## Injection into a doped layer: a wrong attempt and its repair

An n⁺ n n⁺ structure has an n layer of length $L$, permittivity $\varepsilon$ and fully ionised donor density $N$. Electrons of density $n(x)$ drift from the cathode, $x=0$, to the anode, $x=L$. Take a steady state with constant mobility $\mu$ and no diffusion, holes or traps. The whole voltage $V$ drops across the n layer.

Let $q$ be the elementary charge, and $E$ and $J$ the magnitudes of field and current density, both directed along $-x$. The cathode field is $E(0)=0$.

### The wrong attempt

**This derivation is wrong.** Look for the faulty line.

$$J=q\mu nE \tag{1}$$

$$\varepsilon\,\frac{dE}{dx}=qn \tag{2}$$

Eliminating $n$ and integrating gives $E^2=2Jx/(\varepsilon\mu)$. Then $V=\int_0^L E\,dx$ yields the wrong current

$$J_{\rm w}=\frac{9\varepsilon\mu V^2}{8L^3}. \tag{3}$$

**Predict:** what should a doped layer do as $V\to0$?

### The symptom

It should conduct through its own electrons, with $J_\Omega=qN\mu V/L$. But (3) contains no $N$, and with $V_0=qNL^2/\varepsilon$,

$$\frac{J_{\rm w}}{J_\Omega}=\frac{9}{8}\,\frac{V}{V_0}\to0.$$

The layer has lost its zero-bias conductance.

**Predict:** which line lost the donors?

### The faulty line

Line (2) counts every electron as net charge. The positive donors compensate a density $N$ of them, so Poisson's equation reads

$$\varepsilon\,\frac{dE}{dx}=q(n-N). \tag{4}$$

### The mended derivation

Define $w(x)=N/n(x)$. By (1), $E=Jw/(qN\mu)$, so $w(0)=0$.

**Predict:** what does (4) become in terms of $w$?

It separates:

$$dx=\frac{\varepsilon J}{q^2N^2\mu}\,\frac{w\,dw}{1-w}.$$

Reaching $w=1$ would take an infinite length, so $u=N/n(L)$ lies between 0 and 1. Integrating $dx$ and $E\,dx$ from $w=0$ to $u$ gives the characteristic in parametric form:

$$L=\frac{\varepsilon J}{q^2N^2\mu}\,f(u),\qquad f=-u-\ln(1-u),$$

$$V=\frac{\varepsilon J^2}{q^3N^3\mu^2}\,g(u),\qquad g=-\frac{u^2}{2}-u-\ln(1-u).$$

With $J_0=q^2N^2\mu L/\varepsilon$, these become

$$\frac{J}{J_0}=\frac1f,\qquad \frac{V}{V_0}=\frac{g}{f^2}. \tag{5}$$

**Predict:** which end of the range of $u$ is ohmic?

As $u\to1$, $f$ diverges while $f-g\to1/2$. Hence $V\to0$ and $J_\Omega/J=g/f\to1$: Ohm's law is restored.

As $u\to0$, $f=u^2/2+u^3/3+\dots$ and $g=u^3/3+u^4/4+\dots$, so $V/V_0\simeq\frac{4}{3}\,u^{-1}$ and

$$\frac{J_{\rm w}}{J}=\frac{9g^2}{8f^3}=1-\frac u2+\dots$$

Equation (3), the Mott–Gurney law, is therefore the limit for $V\gg V_0$, where it falls short by the fraction $\frac{2}{3}\,\frac{V_0}{V}$ to leading order.

### The size of the error

Take a silicon layer with $L=$ 4 µm and relative permittivity 11.7 (compiled value, Ioffe Institute). Assume $N=$ 10¹⁴ cm⁻³ and $\mu=$ 1400 cm²/(V s); the results belong to this model. Then $V_0=$ 2.47 V and $J_0=$ 139 A/cm².

**Predict:** is the shortfall worse below or above $V_0$?

Solving (5) for $u$ at three voltages gives:

| $V$ (V) | $u$ | Mended $J$ (A/cm²) | Wrong $J_{\rm w}$ (A/cm²) | Shortfall $1-J_{\rm w}/J$ |
|---|---|---|---|---|
| 0.5 | 0.995 | 31.6 | 6.37 | 80 % |
| 2 | 0.776 | 193 | 102 | 47 % |
| 5 | 0.467 | 855 | 637 | 25 % |

The shortfall is largest at the lowest voltage, where the omitted donors compensate the largest share of the electrons at the anode. There the slip underestimates the current by a factor of 5.0.

A bend from slope 1 to slope 2 near $V_0=$ 2.47 V marks the mended current, plotted against voltage on logarithmic axes for the same layer with $L=$ 4 µm and $N=$ 10¹⁴ cm⁻³. Well below $V_0$ it follows the ohmic line $J_\Omega$, and well above $V_0$ it approaches $J_{\rm w}$ from above. The wrong current keeps slope 2 throughout, so it misses by an ever larger factor as $V\to0$.

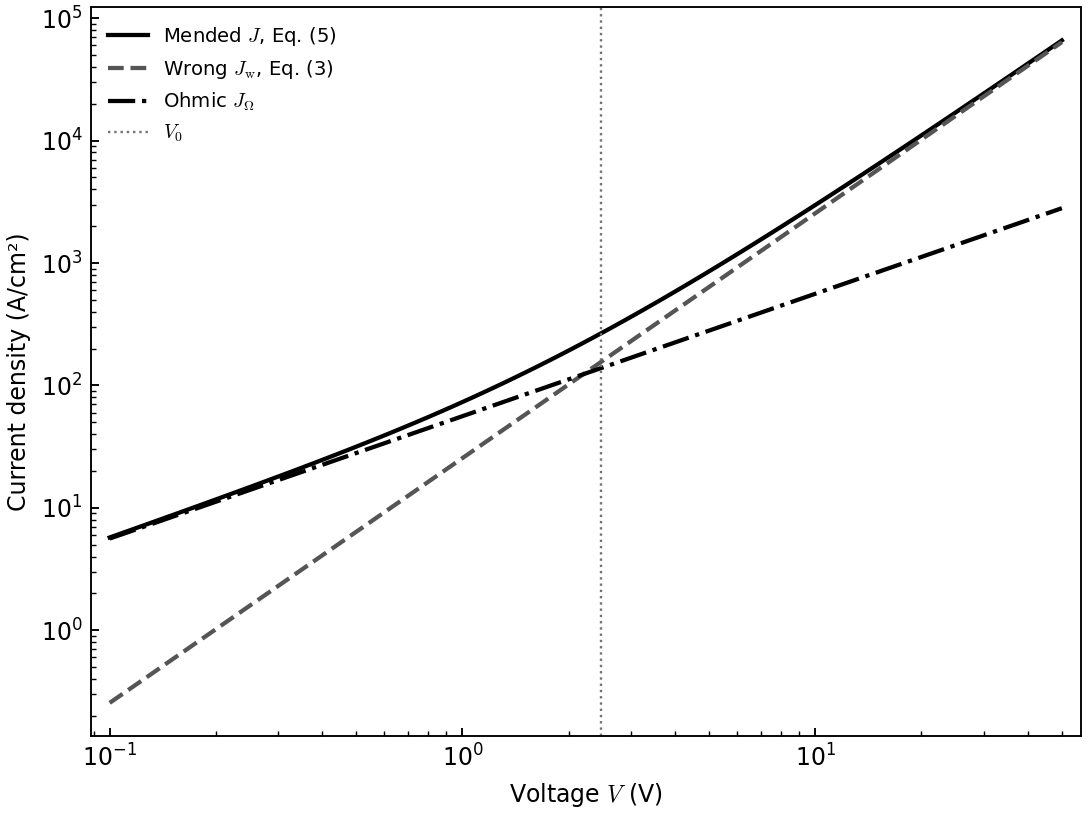

